Question

Where does the closed Dodson–Tsao solution assume linear glide, and how much does that matter?

I am modelling the relaxation of a metastable Si₀.₈Ge₀.₂ film on silicon during an anneal at 700 °C. At fixed thickness I use the Dodson–Tsao equation for the relieved strain γ,

dγ/dt = K (E − γ)² (γ + γ₀),   γ(0) = 0.   (1)

Here E is the misfit minus the equilibrium residual strain, K is a rate constant, and γ₀ > 0 stands for the dislocation sources present at the start. With x = E − γ and A = E + γ₀, the time t₀ needed to reach a given γ follows from

K t₀ = (1/x − 1/E)/A + ln[E (A − x)/(x γ₀)]/A².   (2)

Equation (1) takes the dislocation velocity to be proportional to the stress. At which step does that enter, what is the first correction to (2) without it, and how large is the correction in such an anneal?

Answer

Linear glide supplies one of the two factors E − γ in (1). If you replace it by thermally activated glide over a symmetric barrier, the first correction shortens the time by a term proportional to ln(1 + γ/γ₀). For the model film defined below, that term is 7.7 % of the time needed to relieve half of E.

Where the assumption enters

Take all strains as magnitudes. The film starts unrelaxed with misfit f, and its equilibrium residual strain at the given thickness is r. Thus E = f − r, and metastable means E > 0. The excess strain x falls from E towards zero.

In a (001) film under equal biaxial stress, with biaxial modulus M, the excess in-plane stress is Mx. Take a slip system with plane normal (1, 1, 1)/√3 and slip direction (1, 0, −1)/√2. Projecting the stress on these two vectors gives the excess shear stress

τ = sMx,   s = 1/√6.

Equation (1) follows from four premises:

(a) Thickness, temperature, M and r stay constant during the anneal.

(b) The dislocation density ρ is proportional to γ + γ₀.

(c) Dislocations multiply in proportion to the distance they glide and to the excess stress: dρ/dt = cτvρ, where v is the glide velocity and c is a constant.

(d) The velocity is v = Bτ, with a constant mobility B.

The first three give

dγ/dt = cτv (γ + γ₀).   (3)

Premise (d) enters here: it turns cτv into Kx², with K = cBs²M². Since γ + γ₀ = A − x and dγ = −dx, separating the variables gives

K t₀ = ∫ dy/[y² (A − y)],

where this and every later integral over y runs from x to E. The partial fractions

1/[y² (A − y)] = 1/(Ay²) + 1/(A²y) + 1/[A² (A − y)],

together with A − E = γ₀, then yield your equation (2).

Dropping it

Keep (a) to (c), and let a dislocation advance by thermally activated steps over barriers of height U. Assume that the stress lowers the barrier for a forward step by τV and raises it for a backward step by the same amount, with a constant activation volume V and τV < U. With a constant prefactor v₀, Boltzmann's constant k and absolute temperature T, the net velocity is

v = v₀ exp(−U/kT) [exp(u) − exp(−u)] = Bτ (sinh u)/u,

where u = τV/(kT) and B = 2v₀V exp(−U/kT)/(kT).

Premise (d) is the limit u → 0, so K keeps its meaning as the low-stress rate constant. Write u = λx with λ = sMV/(kT). The largest value of u is the initial one, u₀ = λE.

Inserting this velocity in (3) multiplies the right side of (1) by sinh(λx)/(λx). The variables still separate, and the time t needed to reach γ obeys

K t = ∫ [λy/sinh(λy)] dy/[y² (A − y)].   (4)

The first correction

Expand u/sinh u = 1 − u²/6 + 7u⁴/360 − … under the integral. The first term returns t₀. In the second, the y² from u² cancels the y² in the denominator, which leaves the integral of 1/(A − y). Hence, to order λ²,

t ≈ t₀ − t₁,   K t₁ = (λ²/6) ln(1 + γ/γ₀).   (5)

The third term is integrated with y²/(A − y) = A²/(A − y) − A − y. It adds a time t₂ given by

K t₂ = (7λ⁴/360) [A² ln(1 + γ/γ₀) − A (E − x) − (E² − x²)/2].

This term bounds the error of (5). For odd m, the coefficient of uᵐ/m! in (1 − u²/6) sinh u is 1 − m(m − 1)/6. It equals 1 for m = 1, vanishes for m = 3 and is negative for m ≥ 5, so the product is less than u for u > 0.

Including 7u⁴/360 in the bracket adds 7m(m − 1)(m − 2)(m − 3)/360 to that coefficient. The coefficient then vanishes for m = 5 too and is positive for m ≥ 7, so the product exceeds u. Dividing both inequalities by sinh u gives

1 − u²/6 < u/sinh u < 1 − u²/6 + 7u⁴/360.

The remaining factor in the integrand of (4) is positive, and therefore, for 0 < γ < E,

t₀ − t₁ < t < t₀ − t₁ + t₂.   (6)

The integrand of t₂ is that of t₁ times 7λ²y²/60, and y ≤ E, so t₂/t₁ < 7u₀²/60.

The ratio t₁/t₀ is a weighted mean of λ²y²/6 over x ≤ y ≤ E. It starts at u₀²/6 and decreases as smaller values of y join the interval. As x → 0, t₀ diverges while t₁ tends to the finite value (λ²/6) ln(A/γ₀)/K, so the relative correction tends to zero.

How large it is

Represent your layer by a model film at T = 973 K with these assumed parameters: f = 0.008, r = 0.003, M = 170 GPa, γ₀ = 10⁻⁵, V = 0.03 nm³, and K = 400 s⁻¹ at that temperature. The results below belong to this model. The choice of K sets the time scale and cancels from every ratio of times.

These values give E = 0.005, an initial shear stress of 347 MPa, λ = 155 and u₀ = 0.775. The relative correction starts at u₀²/6 = 10.0 %. By (6), the error of (5) is less than 7.00 % of t₁.

In the following lines t₀ comes from (2), t₁ from (5), and t from numerical integration of (4).

γ/E = 0.1:  t₀ = 413.2 s,  t₀ − t₁ = 373.9 s,  t = 376.3 s,  t₁/t₀ = 9.5 %

γ/E = 0.5:  t₀ = 719.2 s,  t₀ − t₁ = 663.9 s,  t = 667.0 s,  t₁/t₀ = 7.7 %

γ/E = 0.9:  t₀ = 1736.3 s,  t₀ − t₁ = 1675.1 s,  t = 1678.2 s,  t₁/t₀ = 3.5 %

The limiting value of t₁ is 62.2 s. More than half of it, 63 %, has accumulated by γ/E = 0.1.

The relieved fraction γ/E is varied in the plot, which shows by what fraction of t₀ activated glide shortens the time for the model film, with u₀ = 0.775 and γ₀/E = 0.002 held fixed. The first correction t₁/t₀ starts at u₀²/6 = 10.0 % and falls as the film relaxes, steeply as γ approaches E. The full result from (4) lies slightly below it and almost coincides with the lower bound (t₁ − t₂)/t₀ that follows from (6).

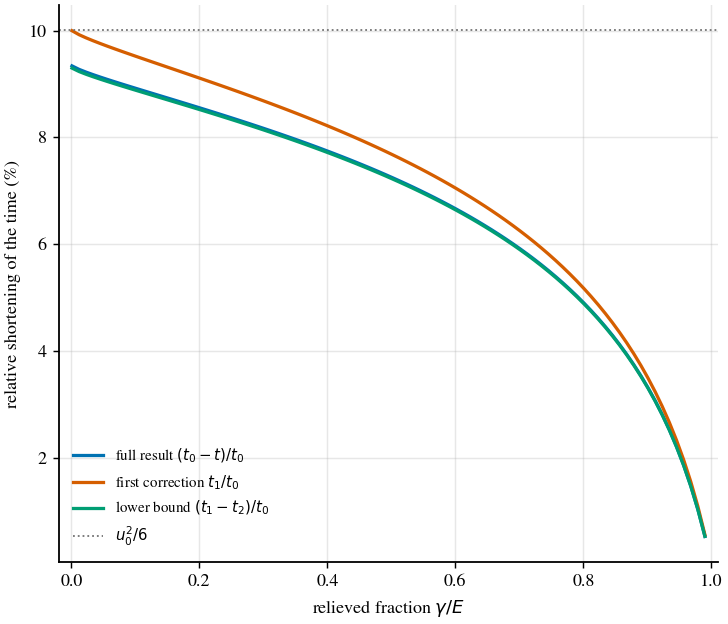

For an anneal of fixed duration, the corrected film is ahead by the time t₁. To order λ² its extra relieved strain is t₁ times the rate (1):

δγ = (λ²/6) x² (γ + γ₀) ln(1 + γ/γ₀),   (7)

with γ and x taken from the uncorrected solution. After 719 s, equation (2) gives γ/E = 0.5. Equation (7) raises this to 0.569, and solving (4) numerically gives 0.562. The latter value puts the film stress M(f − γ) lower by 53 MPa than (2) predicts.

Rescaling K cannot absorb the correction. The initial rate is higher than in (1) by the factor (sinh u₀)/u₀ = 1.10. At late times t₀ − t stays bounded, so both (2) and (4) approach x = 1/(KAt) with the same K. If you raise K in (2) to match the initial rate, its late excess strain comes out too small by that same factor.

Finally, (6) implies (t₀ − t)/t₀ < u₀²/6, a bound proportional to (MVE/T)². With the other parameters of the model unchanged, the time given by (2) therefore differs from that given by (4) by less than 1 % of t₀, at every γ, if V is below 0.0095 nm³.